# Pulse exposure and steady sources in a multi-zone fab: limits and scaling

## 1. The balance

Divide a building into finitely many well-mixed zones of fixed volume $V_i$ and mass concentration $C_i$. The air flows are constant and balance in each zone. Supply air is clean, exhaust does not return, and the released gas neither reacts, deposits nor alters the flows. These premises set the range of validity.

Let $f_{ij}\ge0$ be the volume flow from zone $j$ to zone $i$, $E_j\ge0$ the exhaust flow from zone $j$, and $S_j\ge0$ the mass released there per unit time. With $V=\mathrm{diag}(V_i)$, conservation of mass gives

$$V\frac{d\mathbf C}{dt}=-A\mathbf C+\mathbf S,\qquad A_{ij}=-f_{ij}\ (i\ne j),\qquad A_{jj}=E_j+\sum_{i\ne j}f_{ij}.$$

Require that from every zone a chain of nonzero flows, followed downstream, reaches an exhaust. The zones start clean, and the exposure of zone $i$ is $X_i=\int_0^\infty C_i\,dt$.

**Predict.** At fixed flows, does enlarging a zone lower its exposure?

## 2. The equivalence

Put $K=V^{-1}A$ and choose $\kappa$ above every $K_{ii}$. Then $\kappa I-K$ has no negative entry, and neither has the propagator

$$e^{-Kt}=e^{-\kappa t}\sum_{n=0}^\infty\frac{(\kappa I-K)^nt^n}{n!}.$$

For $t>0$, its entry $(i,j)$ is positive whenever $i=j$ or a chain of flows leads from $j$ to $i$. Without sources, the total mass falls at the rate $\sum_iE_iC_i$, so a pulse in any zone loses a positive fraction within a fixed time $t_0$. If $\rho<1$ is the largest surviving fraction over all starting zones, at most $\rho^n$ survives after $nt_0$. Every source-free solution therefore decays exponentially. Hence $A$ is invertible, since a null vector would be a state that persists.

Release a mass $m$ in zone $j$, instantly or over a finite time. Since $\mathbf C$ vanishes before the release and as $t\to\infty$, integrating the balance gives $A\mathbf X=m\mathbf e_j$, with $\mathbf e_j$ the unit vector of zone $j$. A steady source $S_0$ in the same zone gives $A\mathbf C^{\rm ss}=S_0\mathbf e_j$. With $G=A^{-1}$,

$$\boxed{\frac{X_i}{m}=G_{ij}=\frac{C_i^{\rm ss}}{S_0}\ge0.}$$

The sign follows because $X_i$ integrates a nonnegative concentration. Enlarging a zone leaves its exposure unchanged, because $A$ contains no volume.

## 3. Cabinet, room and corridor

Number the gas cabinet 1, the gas room 2 and the corridor 3. The cabinet exhausts $Q$ and the room exhausts $E$. Clean air enters the corridor at $F=Q+E$ and passes into the room, from which $Q$ continues into the cabinet. Add an exchange flow $q$ in each direction between cabinet and room, and $p$ in each direction between room and corridor:

$$A=\begin{pmatrix}Q+q&-(Q+q)&0\\-q&F+q+p&-(F+p)\\0&-p&F+p\end{pmatrix}.$$

**Predict.** For a release of duration $\tau$, how many dimensionless groups control the exposure?

Four flows, three volumes, $m$ and $\tau$ make nine quantities in three dimensions, giving six groups:

$$x=\frac qQ,\quad y=\frac pF,\quad z=\frac EQ,\quad\frac{V_1}{V_2},\quad\frac{V_3}{V_2},\quad\theta=\frac{Q\tau}{V_1}.$$

Dimensional analysis makes $QX_i/m$ a function of all six. The equivalence removes the last three.

Define $h(s)=s/(1+s)$ and set $a=h(x)$, $b=h(y)$, $c=h(z)$. For a steady cabinet source, the first row gives $C_1=C_2+S_0/(Q+q)$, the third gives $C_3=bC_2$, and the sum of the rows gives $QC_1+EC_2=S_0$. Thus $C_2=aS_0/F$. For a source in either other zone, the first row and the sum give $C_1=C_2=S_0/F$, and the third row fixes $C_3$. Altogether,

$$G=\frac1F\begin{pmatrix}a+F/(Q+q)&1&1\\a&1&1\\ab&b&1\end{pmatrix}.$$

Since $G_{21}/G_{12}=a<1$, source and receiving zone cannot be interchanged.

## 4. Limits of the flows

For a cabinet release,

$$QG_{11}=1-ac,\qquad QG_{21}=a(1-c),\qquad QG_{31}=ab(1-c).$$

**Predict.** Does the room exposure grow without bound as the cabinet exchange $q$ increases?

The geometric series gives $h=s-s^2+O(s^3)$ for small $s$ and $h=1-1/s+O(s^{-2})$ for large $s$. Define a crossover as the point where the two leading forms are equal, here $s=1$. Each entry below keeps the leading term and its first correction.

| Group | Quantity | Small group | Large group | Crossover |
|---|---|---|---|---|
| $x$ | $FG_{21}$ | $x-x^2$ | $1-1/x$ | $q=Q$ |
| $y$ | $G_{31}/G_{21}$ | $y-y^2$ | $1-1/y$ | $p=F$ |
| $z$ | $QG_{21}/a$ | $1-z$ | $1/z-1/z^2$ | $E=Q$ |

The room exposure saturates at $m/F$, its value for a release in the room itself. In the cabinet, $QG_{11}\approx1-cx$ for small $x$, and $QG_{11}\approx1-a+a/z$ for large $z$. Increasing the room exhaust thus brings the cabinet exposure down toward the floor $m/(Q+q)$.

**Predict.** Double $Q$ and $E$ at fixed $q$ and $p$. Does every exposure halve?

For small $x$ and $y$,

$$G_{11}\approx\frac{1-cx}{Q},\qquad G_{21}\approx\frac{q}{QF}(1-x),\qquad G_{31}\approx\frac{qp}{QF^2}(1-x-y).$$

At leading order the exposures fall by factors of 2, 4 and 8: each boundary crossed against the net flow adds one inverse power of flow. From the full matrix, the room and corridor factors are

$$R_2=2\,\frac{2+x}{1+x},\qquad R_3=R_2\,\frac{2+y}{1+y}.$$

Both tend to 2 when $x$ and $y$ are large.

## 5. Numbers for a model installation

Assume $Q$ = 0.1 m³/s, $E$ = 0.4 m³/s, $q$ = 0.002 m³/s and $p$ = 0.05 m³/s. Assume also volumes of 1 m³ for the cabinet, 100 m³ for the room and 200 m³ for the corridor. All numbers below belong to this model. Compare a cabinet pulse of 10 g with a steady cabinet leak of 2 mg/s.

| Zone | $G_{i1}$ (s/m³) | Pulse exposure (g s/m³) | Steady concentration (mg/m³) |
|---|---|---|---|
| Cabinet | 9.84 | 98.4 | 19.7 |
| Room | 0.0392 | 0.392 | 0.0784 |
| Corridor | 0.00357 | 0.0357 | 0.00713 |

Here $x$ = 0.020 and $y$ = 0.10 lie below their crossovers, while $z$ = 4.0 lies above its own. The leading form $qp/(QF^2)$ exceeds $G_{31}$ by the fraction $(1+x)(1+y)-1$, or 12.2%. Doubling both exhausts gives $R_2$ = 3.96 and $R_3$ = 7.56.

Cabinet, room and corridor exposures per unit mass released in the cabinet are compared with one another and with the room's leading form $q/(QF)$ as $q$ varies, at fixed $Q$ = 0.1 m³/s, $E$ = 0.4 m³/s and $p$ = 0.05 m³/s. Well below the crossover $q=Q$, where the model installation lies, the room and corridor exposures grow in proportion to $q$ while the cabinet stays near $1/Q$. Well above it, cabinet and room approach the common value $1/F$ = 2 s/m³, and the corridor levels off at $b/F$ = 0.182 s/m³.

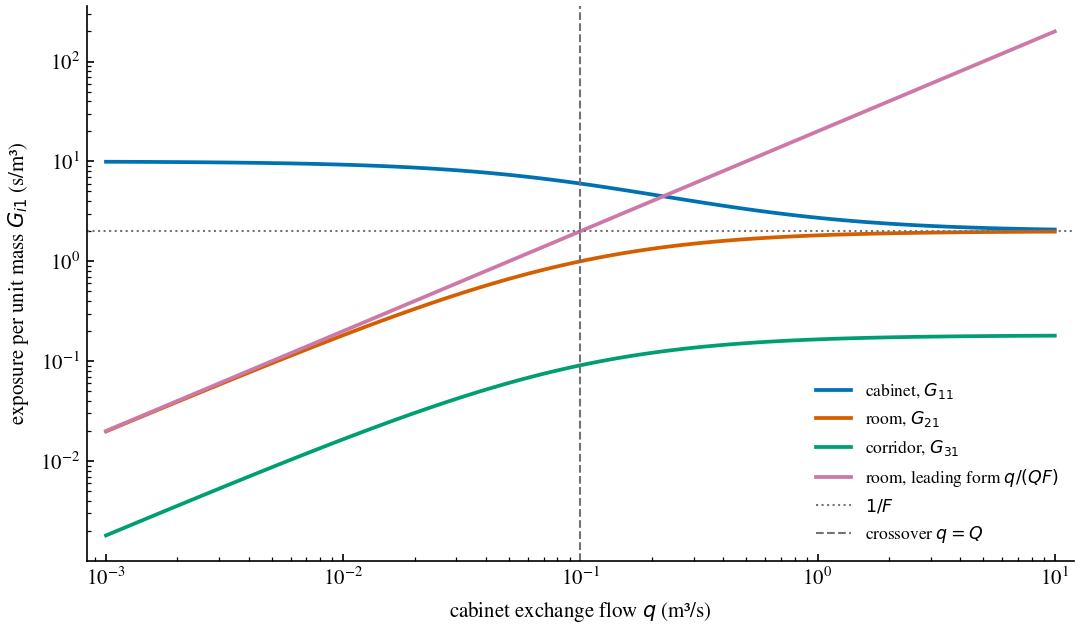

## 6. Limits of the volumes

**Predict.** The volumes have dropped out of the exposure. Which volume sets its timing?

For an instantaneous pulse at $t=0$, multiply the balance by $t$ and integrate by parts:

$$A\int_0^\infty t\,\mathbf C\,dt=V\mathbf X.$$

The mean exposure time $\bar t_i=X_i^{-1}\int_0^\infty tC_i\,dt$ is therefore $(GVG)_{ij}/G_{ij}$ wherever $G_{ij}>0$. For the room after a cabinet pulse,

$$\bar t_2=G_{11}V_1+\frac{V_2+bV_3}{F}=\frac{V_2}{F}(1+u+w),\qquad u=\frac{FG_{11}V_1}{V_2},\quad w=\frac{bV_3}{V_2}.$$

- For small $u$ and $w$, the room sets the time $V_2/F$, with relative correction $u+w$.
- For large $u$, the cabinet sets the time $G_{11}V_1$, with relative correction $(1+w)/u$. The crossover is $u=1+w$.
- For large $w$, the corridor sets the time $bV_3/F$, with relative correction $(1+u)/w$. The crossover is $w=1+u$.

The model has $u$ = 0.0492 and $w$ = 0.182, so the room term is the largest: $V_2/F$ = 200 s out of $\bar t_2$ = 246 s. Changing one volume at a time, the crossovers lie at $V_1$ = 24.0 m³ and $V_3$ = 1154 m³.

## 7. Limits of the duration

**Predict.** Do equal exposures imply equal peaks?

The response to a unit pulse, $g_{ij}(t)=(e^{-Kt})_{ij}/V_j$, is nonnegative and integrates to $G_{ij}$. For a release at the constant rate $m/\tau$ during $0<t<\tau$, superposition gives

$$C_i(t)=\frac m\tau\int_{\max(0,\,t-\tau)}^{t}g_{ij}(t')\,dt'\le\frac{mG_{ij}}{\tau}.$$

The steady concentration at the same release rate thus bounds the peak.

To obtain the peak in closed form, take a cabinet release with $q=0$. The room stays clean, and during the release $V_1\,dC_1/dt=m/\tau-QC_1$. The concentration rises as $(m/Q\tau)(1-e^{-Qt/V_1})$ until $t=\tau$ and then decays, so

$$C_1^{\rm peak}=\frac{m}{V_1}\,\frac{1-e^{-\theta}}{\theta}.$$

For small $\theta$, expanding the exponential gives $(m/V_1)[1-\theta/2+O(\theta^2)]$, and the volume sets the peak. For large $\theta$, the peak approaches $m/(Q\tau)$ with relative correction $-e^{-\theta}$, and the flow sets it. The leading forms cross at $\theta=1$, or $\tau=V_1/Q$ = 10 s.

With $q=0$, releasing 10 g over 1 s gives a peak of 9.52 g/m³, while releasing it over 100 s gives 1.00 g/m³. Both releases produce the same exposure, $m/Q$ = 100 g s/m³.